Office hours: how a held-down switch drifts

LECTURER: A conducting membrane hangs over a dielectric film of thickness t and permittivity ε, which lies on a bottom electrode. Depth z runs downward from the film's membrane-side face. V is the membrane's potential minus the electrode's, q is the positive elementary charge, and the layers are laterally uniform. The actuation curve is the gap g plotted against V.

Problem 1. A fixed charge density ρ(z) sits in the film. What does it do to the actuation curve?

STUDENT: Charge adds a force of its own. Why shouldn't the curve change shape?

LECTURER: Solution. Let E be the downward field in the air gap. By Gauss's law, with no extra charge on the film's face, the displacement at depth z is ε0 E + ∫₀ᶻ ρ(z′) dz′. Divide it by ε, integrate through the film and add the drop across the gap:

V = E (g + ε0 t/ε) + (1/ε) ∫₀ᵗ (t − z) ρ(z) dz.

The factor t − z comes from swapping the order of the two integrals: charge at depth z raises the displacement over the remaining distance t − z. Call the last term Vs. Then

E = (V − Vs)/(g + ε0 t/ε).

The pull on the membrane is ε0 E²/2 per area. Balance it against a restoring pressure P(g) that depends on the gap alone:

V = Vs ± (g + ε0 t/ε) √(2P(g)/ε0).

The charge enters through Vs and nowhere else, so each point of the curve moves sideways by Vs. The shape stays. If the uncharged switch pulls in at ±Vp, the charged one pulls in at Vs ± Vp.

STUDENT: So one polarity gets easier and the other harder?

LECTURER: Yes, while |Vs| is below Vp. Trapped electrons make Vs negative. Write Vs = −S with S > 0. A negative membrane then needs the magnitude Vp + S, and a positive one needs Vp − S.

Problem 2. The membrane is held down at negative potential, and electrons tunnel from it into initially empty, neutral traps of uniform density N. Find S after a hold of duration T.

STUDENT: Which traps fill first?

LECTURER: Solution. The near ones. The electron amplitude decays as exp(−κz), so the tunnelling rate falls as exp(−2κz), and the mean filling time is

τ(z) = τ0 exp(2κz).

As a first rule, count a trap as full if τ(z) < T and as empty otherwise. The boundary is a front at

x = ln(T/τ0)/(2κ), for T ≥ τ0 and x ≤ t.

STUDENT: But the filled traps repel the next electrons.

LECTURER: That feedback is left out by premise: κ and τ0 are constants, unaffected by the trapped charge or the hold voltage. We also let no trap empty, and no electrons enter from the bottom electrode. Behind the front ρ = −qN, so

S = (qN/ε) ∫₀ˣ (t − z) dz = qN (t x − x²/2)/ε.

STUDENT: That has a square in it. Is the drift logarithmic or not?

LECTURER: The front is logarithmic in time. The voltage is quadratic in that logarithm. Multiply the hold time by ten, and the front advances by a = ln 10/(2κ). Subtracting the two values of S gives

S(10T) − S(T) = (qN/ε) a (t − x − a/2).

The next decade starts with x larger by a, so it adds less by qN a²/ε. The term x²/2 is the fraction x/(2t) of t x. When x/t tends to zero, the straight logarithmic law S = qN t x/ε remains.

Problem 3. How long may the switch be held before the shift reaches an allowed magnitude D?

STUDENT: Set S = D and solve. But a quadratic gives me two depths.

LECTURER: Solution. The equation is x² − 2t x + 2εD/(qN) = 0, with roots t ± √(t² − 2εD/(qN)). The plus root lies beyond the film unless the square root vanishes, so take the minus root. Putting it into τ(x) gives the life:

T_D = τ0 exp{2κ [t − √(t² − 2εD/(qN))]}.

STUDENT: And if the square root turns imaginary?

LECTURER: Then D exceeds qN t²/(2ε), the shift with every trap full. This model never reaches such a D, and the formula gives no life.

Problem 4. Replace the sharp front by gradual filling, and find the corrected shift and life.

STUDENT: Good, because I don't believe in the sharp edge. A trap with τ(z) = T isn't certain to be full.

LECTURER: Solution. With a constant filling rate 1/τ(z), the probability that it is full is

f(z) = 1 − exp(−T/τ(z)).

At the old front this is 1 − 1/e. We need the integrals of f and z f. Put y = T/τ(z), so that z = (L − ln y)/(2κ) with L = ln(T/τ0). Integrate by parts, in the limits of large T/τ0 and small T/τ(t), where y runs from 0 to ∞:

∫ f dz = (1/(2κ)) ∫₀^∞ (L − ln y) e^(−y) dy = (L + γ)/(2κ),
∫ z f dz = (1/(8κ²)) ∫₀^∞ (L − ln y)² e^(−y) dy = [(L + γ)² + π²/6]/(8κ²).

Here γ is Euler's constant. The integrals behind this are ∫ e^(−y) ln y dy = −γ and ∫ e^(−y) ln² y dy = γ² + π²/6. With X = (L + γ)/(2κ),

S = (qN/ε) [t X − X²/2 − π²/(48κ²)].

STUDENT: So the soft edge acts like a front that is slightly ahead?

LECTURER: By γ/(2κ), with a small subtraction for its width. Solving S = D for X and then for T gives

T_D = τ0 exp{−γ + 2κ [t − √(t² − 2εD/(qN) − π²/(24κ²))]}.

The factor e^(−γ) shortens the life.

Problem 5. A switch with 300 nm of aluminium nitride is held down for one year of 365 days. Find its shift, and its life for allowed shifts of 2 V and 2.5 V.

STUDENT: What do we know about the nitride's traps?

LECTURER: Solution. We treat a model film and assume its parameters:

relative permittivity ε/ε0 = 9
trap density N = 5 × 10¹⁷ cm⁻³
decay constant κ = 3 nm⁻¹
time constant τ0 = 10⁻¹³ s

The results belong to this model and are not measured properties of aluminium nitride. The year lasts 3.15 × 10⁷ s, so L = 47.2. The sharp front stands at

x = L/(2κ) = 7.87 nm,

and the shift is

S = qN (t x − x²/2)/ε = 2.34 V.

Gradual filling gives 2.37 V. Starting from the sharp-front value, another nine years of holding, which makes ten in all, would add 0.113 V.

STUDENT: That sounds harmless. If a year costs so little, surely the exact allowance hardly matters?

LECTURER: Compare the two lives, first with the sharp front:

D = 2 V: front at 6.71 nm, life 0.346 days
D = 2.5 V: front at 8.41 nm, life 25.6 years

The smaller allowance is used up within the first day. The larger one outlasts the year.

STUDENT: From half a volt?

LECTURER: Half a volt moves the permitted front by 1.70 nm, and the life grows by exp(2κ Δx) = 2.70 × 10⁴. The slow drift and the sensitive life are the same logarithm read in opposite directions.

STUDENT: Then the soft edge must matter for the life as well.

LECTURER: It does. For D = 2 V, gradual filling multiplies the sharp-front life by 0.562, giving 0.194 days. For D = 2.5 V the life becomes 14.4 years. Both verdicts on the one-year hold stand: the switch fails the smaller allowance and meets the larger one.

The shift magnitude S is plotted here against the hold duration T, for the sharp front and for gradual filling, with t = 300 nm, ε/ε0 = 9, N = 5 × 10¹⁷ cm⁻³, κ = 3 nm⁻¹ and τ0 = 10⁻¹³ s held fixed. Both curves cross the smaller allowance within the first day and the larger one only after the one-year mark. They climb so slowly that the small step between the allowances spans several decades of hold time, while the slight offset between the curves visibly shifts each crossing.

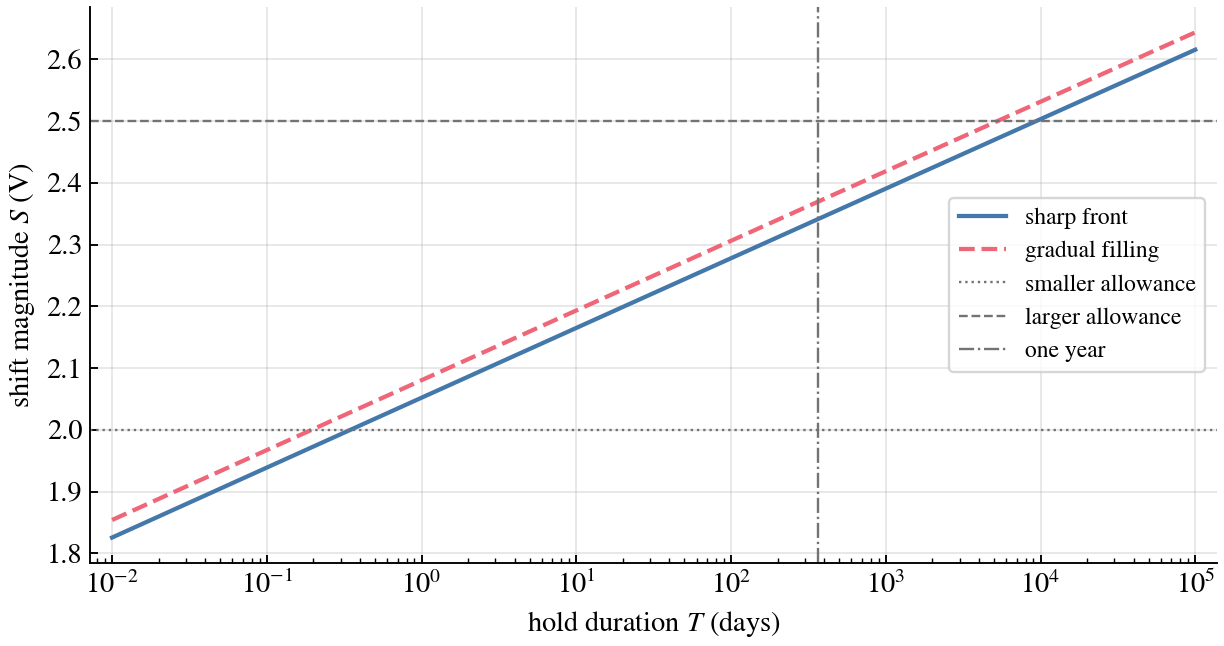

